RESIDUAL DEPLETION AFTER WAFER ROTATION

A wafer that turns about its centre in a growth-rate field R₀ exp(−x/L) grows, at distance r from the centre, at the mean rate R₀ I₀(r/L), where I₀ is the modified Bessel function of the first kind and order zero. Rotation cancels the linear gradient along the flow and leaves a bowl whose relative height is r²/(4L²) to leading order. For a wafer of 100 mm diameter and an assumed depletion length of 250 mm, the layer ends up 1.00 % thicker at the rim than at the centre. The claim that rotation removes all depletion nonuniformity is therefore wrong, and so is the attempt in section 2 that arrives at it.

1. Model and conventions

The wafer is a disc of radius a lying in the floor of a flow channel. The coordinate x is fixed in the reactor and points downstream. Its origin is the wafer centre, so the upstream edge is at x = −a and the downstream edge at x = +a. A point of the wafer is labelled by polar coordinates (r, θ) fixed in the wafer, with θ = 0 pointing downstream at the start of growth.

The results rest on four premises.

P1. The growth rate, in thickness per unit time, is steady, does not vary across the flow, and falls along the flow as

    R(x) = R₀ exp(−x/L).    (1)

Here R₀ is the rate at the wafer centre and L is the depletion length.

P2. Turning the wafer does not change the field (1). Each point of the surface grows at the rate that belongs to its present position in the reactor.

P3. Deposited material stays where it lands, so the thickness d at a point of the wafer is the time integral of the rate at that point.

P4. The wafer turns about its own centre at constant angular speed Ω, and the growth time t_g contains a whole number of turns. Section 7 drops the constant speed and the whole number of turns.

A plug-flow balance gives a field of the form (1). Let gas move at constant speed U through a channel of height H, carrying a precursor at concentration C(x). Let the floor, wafer and surround alike, consume the precursor at the flux kC with a constant coefficient k. With no loss to the other walls and no diffusion along the flow, the balance per unit channel width is

    UH dC/dx = −kC,   so that   C(x) = C(0) exp(−x/L)   with   L = UH/k.    (2)

A growth rate proportional to the flux kC then obeys (1).

We write ρ = r/L for the scaled radius and u = a/L for its value at the rim. Angle brackets ⟨ ⟩ denote the time average over one turn at a fixed point of the wafer. The centre stays at x = 0, so its thickness is d₀ = R₀t_g whether the wafer turns or not. The edge excess of the rotated wafer is defined as

    ε = d(rim)/d₀ − 1.

The worked setting is a GaAs wafer of diameter 100 mm, so a = 50 mm. With the assumed L = 250 mm this gives u = 0.200. We take an assumed centre rate R₀ = 0.5 nm/s, a growth time of 2000 s and one turn every 8 s. The run then has 250 turns and d₀ = 1000.0 nm. No material property of GaAs enters, and every number below belongs to this model.

2. The wrong attempt

WRONG: this section contains a faulty line, and its conclusion is false.

W1. The wafer point (r, θ) is carried round a circle, so its position along the flow is x(t) = r cos(θ + Ωt).

W2. The cosine averages to zero over one turn, so ⟨x⟩ = 0 for every point of the wafer.

W3. Each point spends as long upstream as downstream, so its mean rate is the rate at its mean position: ⟨R(x)⟩ = R(⟨x⟩).

W4. Inserting ⟨x⟩ = 0 in (1) gives ⟨R⟩ = R₀ at every radius.

W5. The layer is therefore 1000.0 nm thick everywhere and ε = 0. Rotation removes all depletion nonuniformity, for any wafer size and any depletion length. (Wrong answer.)

A tempting check appears to confirm this. Expanding (1) to first order gives R ≈ R₀(1 − x/L), and by W2 the average of that expression is R₀. Section 4 shows why this check cannot detect the fault.

3. The symptom: the attempt loses material

Rotation about the centre maps the disc onto itself. At every instant the wafer covers the same region of the reactor, and by P2 that region receives the same deposit per unit time. The total volume deposited, and with it the thickness averaged over the wafer area, must therefore be the same for a turning wafer as for a stationary one.

For the stationary wafer, cut the disc into strips across the flow. The strip at x has length 2√(a² − x²), so the area-averaged rate is

    R_area = (R₀/(πa²)) ∫ 2√(a² − x²) exp(−x/L) dx,   x from −a to a.    (3)

The strip length is even in x, so the odd part of the exponential integrates to zero and exp(−x/L) may be replaced by cosh(x/L). The power series of cosh has no negative terms, which gives cosh(x/L) ≥ 1 + x²/(2L²). The area average of x² over a disc is a²/4. Hence

    R_area ≥ R₀ (1 + u²/8) > R₀.    (4)

In the worked setting, numerical integration of (3) gives a mean thickness of 1005.0 nm. The wrong attempt gives 1000.0 nm. It has lost 5.01 nm of mean thickness, or 0.0393 mm³ of deposit, although under P2 and P3 turning the wafer can neither add nor remove any.

The same balance shows that the layer cannot be flat. The centre has thickness d₀, and by (4) the area mean is larger than d₀. Some part of the wafer away from the centre must therefore be thicker than the centre.

Two values of the rate are enough to expose the cause. At the upstream edge the rate exceeds R₀ by exp(u) − 1 = 22.1 %. At the downstream edge it falls short of R₀ by 1 − exp(−u) = 18.1 %. A rim point visits both places, and its gain at the first is larger than its loss at the second: the mean of the two rates lies cosh u − 1 = 2.01 % above R₀.

4. The faulty line

The faulty line is W3. Lines W1 and W2 are correct, and W4 and W5 inherit the fault.

It is true that each point spends equal times upstream and downstream. Equal times give equal and opposite changes in thickness if the rate rises upstream by as much as it falls downstream, and the exponential does not do that. Line W3 replaces the mean of a function by the function of the mean. For a strictly convex function and a position that varies, Jensen's inequality says that the first is larger than the second. The field (1) is strictly convex, because R″(x) = R(x)/L² is positive.

The inequality can also be seen directly. Write φ = θ + Ωt for the angle of the point in the reactor, and pair each angle φ with φ + π, half a turn later. The two positions are x and −x, and the mean of their rates is

    [R(x) + R(−x)]/2 = R₀ cosh(x/L).    (5)

This exceeds R₀ whenever x ≠ 0. Every point with r > 0 therefore grows faster on average than the centre.

The first-order check passed because it replaced the exponential by a straight line, and for a straight line W3 is true. The check had discarded the curvature before taking the average. Keeping one more term gives

    R/R₀ = 1 − x/L + x²/(2L²) − …

The term in x averages to zero, but the term in x² does not, since ⟨x²⟩ = r²⟨cos²φ⟩ = r²/2. It contributes r²/(4L²). Once the linear term has cancelled, this quadratic term is the leading nonuniformity and has to be kept.

The correct replacement for W3 is to evaluate the rate first and average afterwards:

    ⟨R⟩ = (1/(2π)) ∫ R(r cos φ) dφ,   φ from 0 to 2π.    (6)

5. The mended derivation

M1. By P4 the angle φ advances uniformly in time, so the time average over a turn is the angle average (6). The integrand has period 2π, so the starting angle θ drops out and the layer is circularly symmetric. With the field (1),

    ⟨R⟩ = (R₀/(2π)) ∫ exp(−ρ cos φ) dφ,   φ from 0 to 2π.    (7)

M2. The exponential series converges uniformly in φ and may be averaged term by term:

    ⟨R⟩/R₀ = Σ (−ρ)ⁿ ⟨cosⁿφ⟩/n!,   n = 0, 1, 2, …

M3. To find ⟨cosⁿφ⟩, write cos φ = [exp(iφ) + exp(−iφ)]/2 and expand the nth power by the binomial theorem. Every term that still depends on φ averages to zero. For odd n no constant term occurs. For n = 2m the constant term is the middle one, so

    ⟨cos²ᵐφ⟩ = (2m)!/(4ᵐ (m!)²).    (8)

For m = 1, 2 and 3 this is 1/2, 3/8 and 5/16. All odd powers of x cancel, the linear gradient among them, and all even powers survive.

M4. Insert (8) in the series of M2. The factor (2m)! cancels and leaves

    ⟨R⟩/R₀ = Σ (ρ/2)²ᵐ/(m!)²,   m = 0, 1, 2, …

The modified Bessel function of the first kind and integer order n ≥ 0 is defined by

    Iₙ(ρ) = Σ (ρ/2)²ᵐ⁺ⁿ/(m! (m + n)!),   m = 0, 1, 2, …    (9)

The series just found is the case n = 0. The mean rate and the thickness are therefore

    ⟨R⟩ = R₀ I₀(r/L),   d(r) = d₀ I₀(r/L).    (10)

M5. Every term of I₀ is positive, so the thickness rises steadily from the centre to the rim. The edge excess is

    ε = I₀(u) − 1 = u²/4 + u⁴/64 + …,    (11)

and its leading term is a²/(4L²).

The error made by keeping the leading term alone can be bounded. Each term of the series after u⁴/64 is at most u²/36 times the one before it, since the ratio of term m to term m − 1 is u²/(4m²) and these terms have m ≥ 3. Comparison with a geometric series gives, for 0 < u < 6,

    u⁴/64 < ε − u²/4 < (u⁴/64)/(1 − u²/36).    (12)

M6. The result has to pass the balance that the wrong attempt failed. Differentiating (9) term by term gives I₀′ = I₁ and (ρI₁)′ = ρI₀. Averaging (10) over the wafer in rings, with the second of these relations, gives

    R_area = (2R₀/u²) ∫ ρ I₀(ρ) dρ = 2R₀ I₁(u)/u,   ρ from 0 to u.    (13)

Its series begins R₀(1 + u²/8 + …), in agreement with (4). In the worked setting (13) gives a mean thickness of 1005.0 nm, the value found from the stationary integral (3). The material that the wrong attempt lost is the material in the bowl.

6. The size of the error

For the 100 mm wafer with L = 250 mm, equation (11) gives

    ε = 1.0025 %,   against the leading term u²/4 = 1.0000 %.

The leading term falls short of the full excess by 0.250 % of that excess, within the bounds (12). The wrong attempt gives ε = 0 and so misses the whole of it. On a layer with d₀ = 1000.0 nm it underestimates the rim thickness by 10.0 nm.

The table gives thicknesses in nm. The two stationary columns refer to the points upstream and downstream of the centre on the diameter along the flow. The last column is the amount by which the flat layer of W5 is too thin.

    r (mm) | stationary, upstream | stationary, downstream | rotated | error of W5
    0 | 1000.0 | 1000.0 | 1000.0 | 0
    12.5 | 1051.3 | 951.2 | 1000.6 | 0.6
    25 | 1105.2 | 904.8 | 1002.5 | 2.5
    37.5 | 1161.8 | 860.7 | 1005.6 | 5.6
    50 | 1221.4 | 818.7 | 1010.0 | 10.0

What rotation achieves. Define the range as the largest thickness minus the smallest, divided by d₀. The stationary wafer has the range exp(u) − exp(−u) = 2 sinh u = 40.3 %. The rotated wafer has the range ε = 1.00 %. Rotation thus divides the range by 40.2. For small u the two ranges tend to 2u and u²/4, and their ratio tends to 8L/a, which is 40 here. Rotation turns a nonuniformity of first order in a/L into one of second order.

Standard deviation. The relations in M6 show that ρI₀² is the derivative of ρ²(I₀² − I₁²)/2. The area average of (d/d₀)² is therefore I₀(u)² − I₁(u)². Subtracting the square of the mean (13) gives the area-weighted standard deviation σ of the thickness:

    (σ/d₀)² = I₀(u)² − I₁(u)² − [2I₁(u)/u]².    (14)

In the worked setting σ/d₀ = 0.289 %, where the wrong attempt gives zero.

Wafer size. At the same L = 250 mm, the stationary range grows roughly in proportion to the diameter, while the residual grows roughly as its square:

    diameter (mm) | u | stationary range (%) | ε (%) | u²/4 (%)
    50 | 0.100 | 20.0 | 0.250 | 0.250
    100 | 0.200 | 40.3 | 1.003 | 1.000
    150 | 0.300 | 60.9 | 2.263 | 2.250
    200 | 0.400 | 82.2 | 4.040 | 4.000

Effect on a tolerance. Suppose that no point may exceed the centre thickness by more than the fraction τ = 0.5 %. The wrong attempt accepts every wafer. By (10), the tolerance is met where ρ ≤ ρ*, with ρ* the positive root of I₀(ρ*) = 1 + τ. Here ρ* = 0.1413, and the leading-order estimate 2√τ gives 0.1414. The acceptable region ends at r = ρ*L = 35.3 mm, so 50.1 % of the wafer area is out of tolerance.

For the whole wafer to pass, the depletion length must be at least a/ρ* = 354 mm. In the plug-flow model (2), with H and k held fixed, this requires the gas speed to rise by a factor of 1.42. Of the precursor that reaches x = −a, the fraction consumed before x = +a is 1 − exp(−2a/L). The longer depletion length lowers this fraction from 33.0 % to 24.6 %, so in this model the flatter layer costs precursor utilisation.

The depletion length $L$ is varied in the figure, which shows the thickness range of the stationary and the rotated wafer on logarithmic axes at a fixed diameter of 100 mm. For $L$ much larger than $a$ the stationary range falls as $1/L$, while the rotated range follows the leading term $u^2/4$ and falls as $1/L^2$ without ever reaching zero. The rotated curve lies above the tolerance of 0.5 % at the worked $L$ = 250 mm and crosses it at 354 mm.

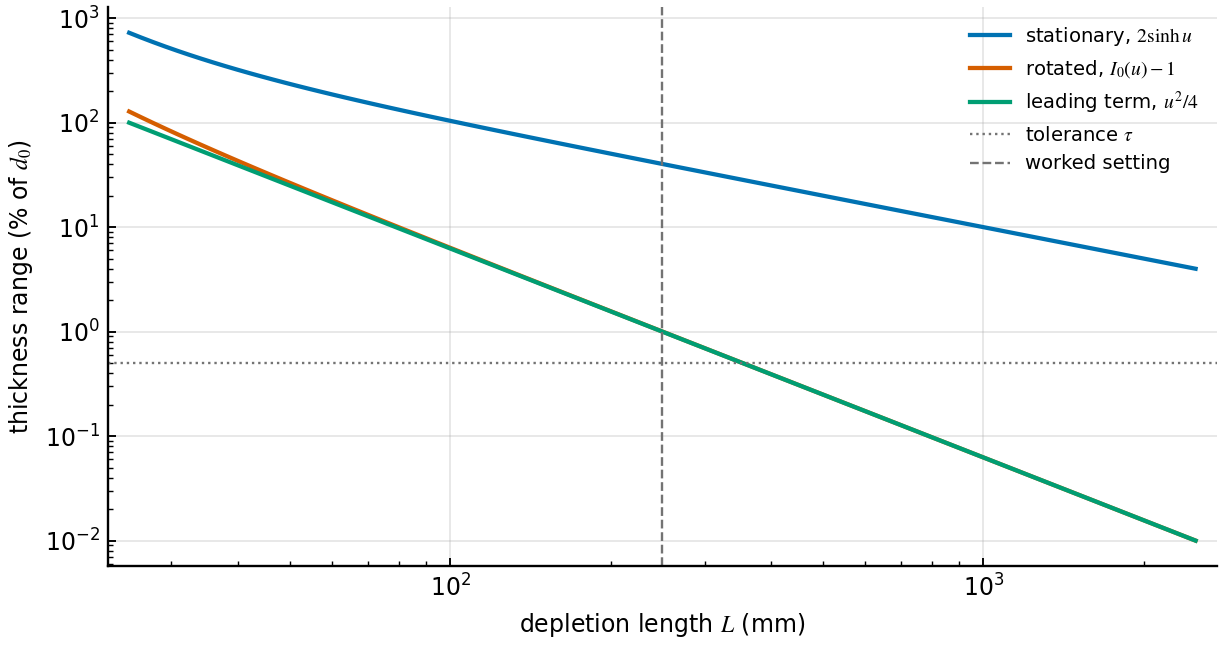

7. Faster rotation does not remove the bowl

The speed Ω does not appear in (10), and no other schedule of rotation about the centre gives a smaller range. To prove this, keep P1 to P3 and let the wafer have turned through an arbitrary angle α(t) at time t. The thickness is

    d(r, θ) = R₀ ∫ exp[−ρ cos(θ + α(t))] dt,   t from 0 to t_g.

Average this round the ring of radius r, doing the integral over θ first. At each instant α(t) is a shift of a periodic integrand, so the average over θ is I₀(ρ), as in (7). The time integral then gives

    ring average of d at radius r = d₀ I₀(r/L)    (15)

for every α(t), including a wafer at rest. The bowl is already present in the ring averages of the stationary layer. Rotation evens out the thickness round each ring and transfers nothing from one ring to another.

The thickest point of the rim is at least as thick as the rim average d₀I₀(u), and the centre has thickness d₀. The range is therefore at least ε for every schedule. Whole turns at constant speed attain this lower limit.

What the speed does control is the angular ripple left by an unfinished turn. Let the speed be constant and let the number of turns N = Ωt_g/(2π) be any positive number. The generating function of the modified Bessel functions gives the Fourier series

    exp(−ρ cos φ) = I₀(ρ) + 2 Σ (−1)ⁿ Iₙ(ρ) cos nφ,   n = 1, 2, 3, …    (16)

Integrating it over the run gives

    d/d₀ − I₀(ρ) = (1/(πN)) Σ (−1)ⁿ (Iₙ(ρ)/n) [sin n(θ + 2πN) − sin nθ].

For whole N every bracket vanishes and (10) is recovered. For other N each bracket is at most 2 in magnitude, and 1/n ≤ 1. Setting φ = π in (16) shows that 2 Σ Iₙ(ρ) = exp(ρ) − I₀(ρ), with the sum again starting at n = 1. Hence

    |d/d₀ − I₀(ρ)| ≤ [exp(ρ) − I₀(ρ)]/(πN).    (17)

At the rim of the worked wafer, a run of 250 turns or more leaves a ripple of at most 0.0269 % of d₀, against an edge excess of 1.00 %. Doubling the speed at fixed growth time halves this bound and leaves the ring average (15) unchanged.

8. The fields that rotation does flatten

Keep P2 to P4, and replace (1) by any steady field that does not vary across the flow and has a power series R(x) = b₀ + b₁x + b₂x² + … with radius of convergence larger than a. Averaging term by term with (8) gives

    ⟨R⟩ = b₀ + (1/2) b₂r² + (3/8) b₄r⁴ + …    (18)

Each even coefficient appears with a positive factor, and no odd coefficient appears. The rotated layer is therefore flat if and only if b₂, b₄ and all higher even coefficients vanish, that is, if and only if R(x) − R(0) is an odd function of x. A rate that falls linearly across the wafer meets this condition, and for such a field the conclusion W5 holds.

Since b₂ = R″(0)/2, the leading residual of a field with R″(0) ≠ 0 is R″(0)r²/4. Positive curvature gives a bowl near the centre and negative curvature gives a dome. The exponential field has R″(0) = R₀/L², which is positive for every finite depletion length, and so it leaves a bowl with the leading relative excess r²/(4L²).